# Margin comments on the superposition error: hydrogen fluoride and water

**The statement under comment.** Let A be hydrogen fluoride, B water and AB their complex. All nuclei are clamped, and each monomer keeps the geometry that it has in the complex. The monomer bases span the orbital spaces $V_A$ and $V_B$, and the dimer basis spans $V_{AB}=V_A+V_B$. In Hartree–Fock theory, with the lowest solution taken in each space,

$$E_A(V_{AB})\le E_A(V_A),\qquad E_B(V_{AB})\le E_B(V_B).$$

Hence the Boys–Bernardi, or counterpoise, correction

$$\delta=[E_A(V_A)-E_A(V_{AB})]+[E_B(V_B)-E_B(V_{AB})]$$

is not negative. The uncorrected interaction energy $U$ lies below the corrected one, $C$, by $\delta$, and $\delta\to0$ as the monomer bases become complete.

**The problem.** The total energies below, in hartree, are made for this exercise in the form of Hartree–Fock output for three bases of growing size. They are rounded to five decimals.

| Energy | Basis 1 | Basis 2 | Basis 3 |
|---|---|---|---|
| $E_{AB}(V_{AB})$ | -176.12872 | -176.14556 | -176.15005 |
| $E_A(V_A)$ | -100.05812 | -100.06854 | -100.07093 |
| $E_A(V_{AB})$ | -100.05874 | -100.06871 | -100.07097 |
| $E_B(V_B)$ | -76.05764 | -76.06483 | -76.06712 |
| $E_B(V_{AB})$ | -76.05864 | -76.06509 | -76.06719 |

The model assumes that what remains wrong in the corrected energy is proportional to $\delta$:

$$C_i=E+\lambda\,\delta_i,\qquad i=1,2,3.$$

Find the basis-set limit $E$ of the interaction energy and the number $\lambda$, and bound the errors that the rounding of the table causes in both.

## Comments on the inequality

**1. At "$E_A(V_{AB})$": what is in this calculation?** It contains the nuclei and electrons of A, and the basis functions of both molecules. The functions of B stand at their places in the complex without nuclear charge or electrons; they are called ghost functions. The Hamiltonian is therefore the same in $E_A(V_A)$ and $E_A(V_{AB})$, and the trial functions alone differ.

**2. At "$\le$": which premise gives the sign?** The premise is that the trial sets are nested. Every determinant built from orbitals in $V_A$ is also a determinant built from orbitals in $V_{AB}$, because $V_A\subset V_{AB}$. The minimum of the same expectation value over a larger set cannot be higher. Full configuration interaction satisfies the premise in the same way.

An upper bound to the true energy is not enough. Take a Hamiltonian with two states of energies 0 and 1. One trial set holds the lower state alone, a second set the upper state alone. Both minima are upper bounds to the ground-state energy, yet going from the first set to the second raises the energy.

This matters for configuration interaction truncated at single and double excitations from the Hartree–Fock determinant. The reference changes with the basis, so $V_A\subset V_{AB}$ does not by itself make the trial sets nested. Second-order perturbation theory and CCSD(T) do not define their energies as minima of an expectation value, so the proof does not cover them either.

**3. At "superposition": does overlap lower the energy?** One electron and two functions settle this. Let $h$ be the Hamiltonian of the monomer, $\varphi$ its own normalised real function and $\chi$ a normalised real ghost function. Put

$$\varepsilon=\langle\varphi|h|\varphi\rangle,\quad b=\langle\chi|h|\varphi\rangle,\quad t=\langle\chi|h|\chi\rangle,\quad s=\langle\chi|\varphi\rangle,\quad s^2<1.$$

The part of $\chi$ orthogonal to $\varphi$ is $\chi'=(\chi-s\varphi)/\sqrt{1-s^2}$. Its coupling to $\varphi$ and its energy above $\varepsilon$ are

$$v=\frac{b-s\varepsilon}{\sqrt{1-s^2}}=\frac{\langle\chi|(h-\varepsilon)|\varphi\rangle}{\sqrt{1-s^2}},\qquad
g=\frac{t-2sb+s^2\varepsilon}{1-s^2}-\varepsilon.$$

The lower root of the two-by-two problem lies below $\varepsilon$ by

$$\sqrt{g^2/4+v^2}-g/2\;\ge0.$$

For $g>0$ this vanishes if and only if $v=0$. The coupling $v$ contains the residual $(h-\varepsilon)\varphi$. If $\varphi$ is the exact ground state, the residual is zero and the ghost function gains nothing, whatever its overlap. The ghost function repairs a defect of the monomer's own basis.

**4. At "$\delta\to0$": why, and does the converse hold?** Let $\eta_A$ and $\eta_A'$ be the errors of $E_A(V_A)$ and $E_A(V_{AB})$ relative to the Hartree–Fock limit of A, and define $\eta_B,\eta_B'$ likewise. Nesting gives $0\le\eta_A'\le\eta_A$ and $0\le\eta_B'\le\eta_B$, so

$$0\le\delta=\eta_A+\eta_B-\eta_A'-\eta_B'\le\eta_A+\eta_B.$$

If the monomer energies in their own bases converge to their limits, the right side goes to zero and takes $\delta$ with it.

The converse fails. In comment 3, let $h$ be symmetric under a reflection, with $\varphi$ even and $\chi$ odd. Then $b=s=0$ and hence $v=0$. With $g>0$ the lowering is zero, even if $\varphi$ is a poor approximation to the ground state. A vanishing $\delta$ does not prove a complete basis.

## Comments on the corrected energy

**5. At "lies below": the subtraction in full.** The two interaction energies share the dimer term:

$$U=E_{AB}(V_{AB})-E_A(V_A)-E_B(V_B),$$
$$C=E_{AB}(V_{AB})-E_A(V_{AB})-E_B(V_{AB}).$$

Subtraction gives $C-U=\delta$. For the table, in meV per complex:

| | Basis 1 | Basis 2 | Basis 3 |
|---|---|---|---|
| $U$ | -352.7 | -331.7 | -326.5 |
| $C$ | -308.6 | -320.0 | -323.5 |
| $\delta$ | 44.1 | 11.7 | 3.0 |

**6. At "corrected": is $C$ an upper bound to the limit?** The sign of $\delta$ orders $U$ and $C$, and does not place $E$. With $\eta_{AB}\ge0$ for the error of the dimer energy,

$$C-E=\eta_{AB}-\eta_A'-\eta_B',\qquad U-E=\eta_{AB}-\eta_A-\eta_B.$$

Each is a difference of non-negative errors and can have either sign. For $\delta>0$ the model's parameter is therefore

$$\lambda=\frac{\eta_{AB}-\eta_A'-\eta_B'}{\delta}.$$

The limit lies between $U$ and $C$ if and only if $0\le\lambda\le1$. Since $E=U+(1-\lambda)\delta$, the number $1-\lambda$ is the fraction of the correction that leads to the limit. Full correction is right for $\lambda=0$, no correction for $\lambda=1$, and the mean of $U$ and $C$ for $\lambda=\tfrac12$.

## Comments on the inversion

**7. Solving for the parameters.** Two bases fix the straight line $C=E+\lambda\delta$. Bases 1 and 3 give the estimates

$$\hat\lambda=\frac{C_1-C_3}{\delta_1-\delta_3},\qquad \hat E=C_3-\hat\lambda\,\delta_3 .$$

The results are $\hat\lambda=$ 0.364 and $\hat E=$ -324.6 meV, or -31.32 kJ/mol. Basis 2 is kept for a test.

**8. The errors of $C$ and $\delta$ are not independent.** Both contain the ghost-basis energies. Let $\Delta$ before an energy denote its rounding error, printed minus unrounded value, with $|\Delta|\le r=$ 0.136 meV. Suppose that the unrounded energies obey the model. The printed ones then satisfy $C_i-\lambda\delta_i=E+e_i$, where, for each basis,

$$e=\Delta E_{AB}(V_{AB})-(1-\lambda)\,[\Delta E_A(V_{AB})+\Delta E_B(V_{AB})]-\lambda\,[\Delta E_A(V_A)+\Delta E_B(V_B)].$$

Inserting this into the estimates gives, without linearisation,

$$\hat\lambda-\lambda=\frac{e_1-e_3}{\delta_1-\delta_3},\qquad
\hat E-E=\frac{\delta_1e_3-\delta_3e_1}{\delta_1-\delta_3},$$

with the printed $\delta_i$ on the right.

**9. The largest possible error.** For $0\le\lambda\le1$ the coefficients in $e$ have absolute values that add up to $1+2(1-\lambda)+2\lambda=3$. Thus $|e|\le3r$, and

$$|\hat\lambda-\lambda|\le\frac{6r}{\delta_1-\delta_3},\qquad
|\hat E-E|\le3r\,\frac{\delta_1+\delta_3}{\delta_1-\delta_3}.$$

The bounds are 0.020 for $\lambda$ and 0.47 meV for $E$.

The range $0\le\lambda\le1$ need not be assumed. If $\lambda$ lay outside it by $m>0$, the sum of the coefficients would be $3+4m$. With $8r<\delta_1-\delta_3$, the estimate $\hat\lambda$ would then lie below $6r/(\delta_1-\delta_3)$ or above $1-6r/(\delta_1-\delta_3)$. The value found does neither.

**10. Why bases 1 and 3?** With $q=\delta_j/\delta_i<1$ for the pair used, the error bound for $E$ is $3r(1+q)/(1-q)$, which grows with $q$. The smallest ratio in the table is $\delta_3/\delta_1$. The factor $(1+q)/(1-q)$ is 1.15 for bases 1 and 3, and 1.69 for bases 2 and 3.

**11. The typical error.** Now let the rounding errors be independent and uniform between $-r$ and $r$, so that each has variance $r^2/3$. The sum of the squared coefficients in $e$ gives

$$\operatorname{var}e=\frac{r^2}{3}\,(3-4\lambda+4\lambda^2).$$

The term $-4\lambda$ comes from the shared ghost-basis energies; treating $C$ and $\delta$ as independent would lose it. To first order in the rounding errors,

$$\sigma_\lambda=\frac{\sqrt{2\operatorname{var}e}}{\delta_1-\delta_3},\qquad
\sigma_E=\sqrt{\operatorname{var}e}\;\frac{\sqrt{\delta_1^2+\delta_3^2}}{\delta_1-\delta_3}.$$

With $\hat\lambda$ in place of $\lambda$, these are 0.0039 and 0.12 meV.

**12. The test by basis 2.** The residual is

$$\rho=C_2-\hat E-\hat\lambda\delta_2=e_2-\frac{(\delta_1-\delta_2)e_3+(\delta_2-\delta_3)e_1}{\delta_1-\delta_3}.$$

Since $\delta_3<\delta_2<\delta_1$, the fraction is a weighted mean of $e_1$ and $e_3$, so the model requires $|\rho|\le6r$. The table gives $|\rho|=$ 0.37 meV against a limit of 0.82 meV. The data do not reject a common $\lambda$.

Do the corrected and uncorrected energies of all three bases lead to one limit? The plot shows $C$ and $U$ against $\delta$, with the lines $\hat E+\hat\lambda\delta$ and $\hat E-(1-\hat\lambda)\delta$ fixed by bases 1 and 3 alone, at $\hat\lambda=$ 0.364. The lines meet at $\hat E=$ -324.6 meV for $\delta=0$, the points of basis 2 lie close to them, and in each basis $C$ is nearer to $\hat E$ than $U$ is.

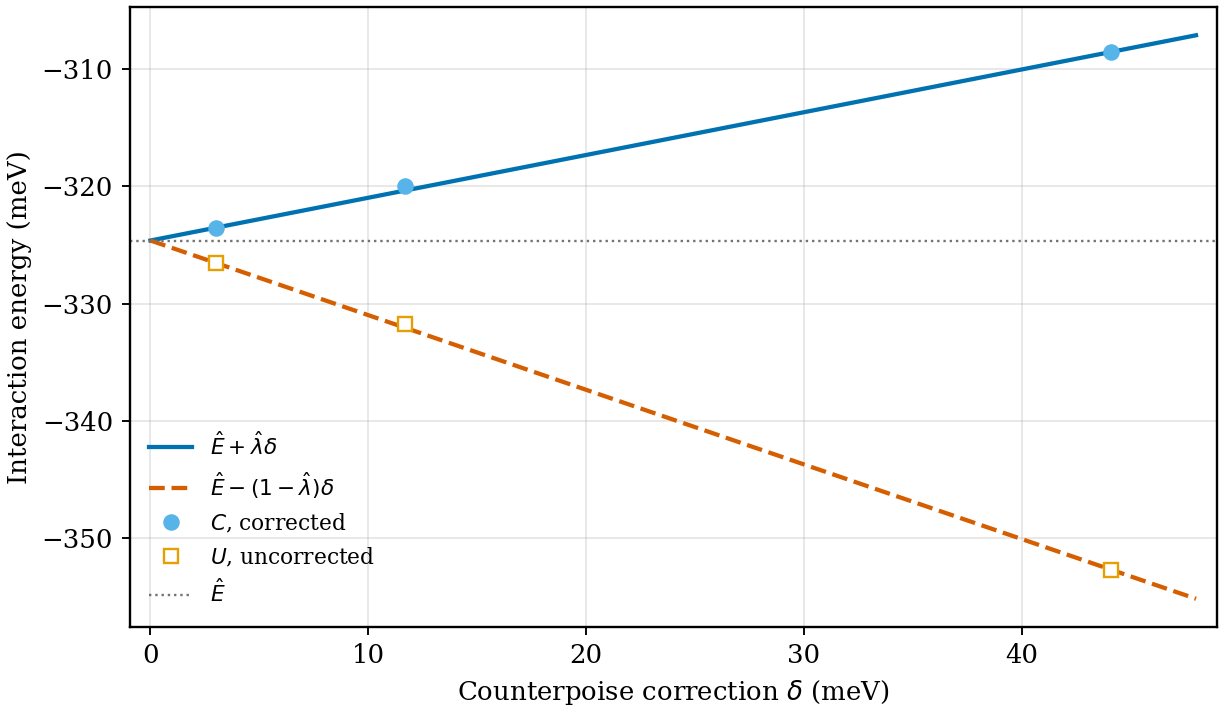

**13. What the inversion decides.** Within the model,

$$\lambda=0.364\pm0.020,\qquad E=(-324.6\pm0.5)\ \text{meV},$$

where the limits are the largest rounding errors. The interval for $\lambda$ lies between 0 and $\tfrac12$. The limit is therefore between $U$ and $C$, and closer to $C$. The mean of $U$ and $C$ differs from $E$ by $(\lambda-\tfrac12)\delta$; in basis 1 it lies 6.0 meV too low. The variational inequality fixes the sign of $\delta$, while the fraction of it to apply has to come from the data.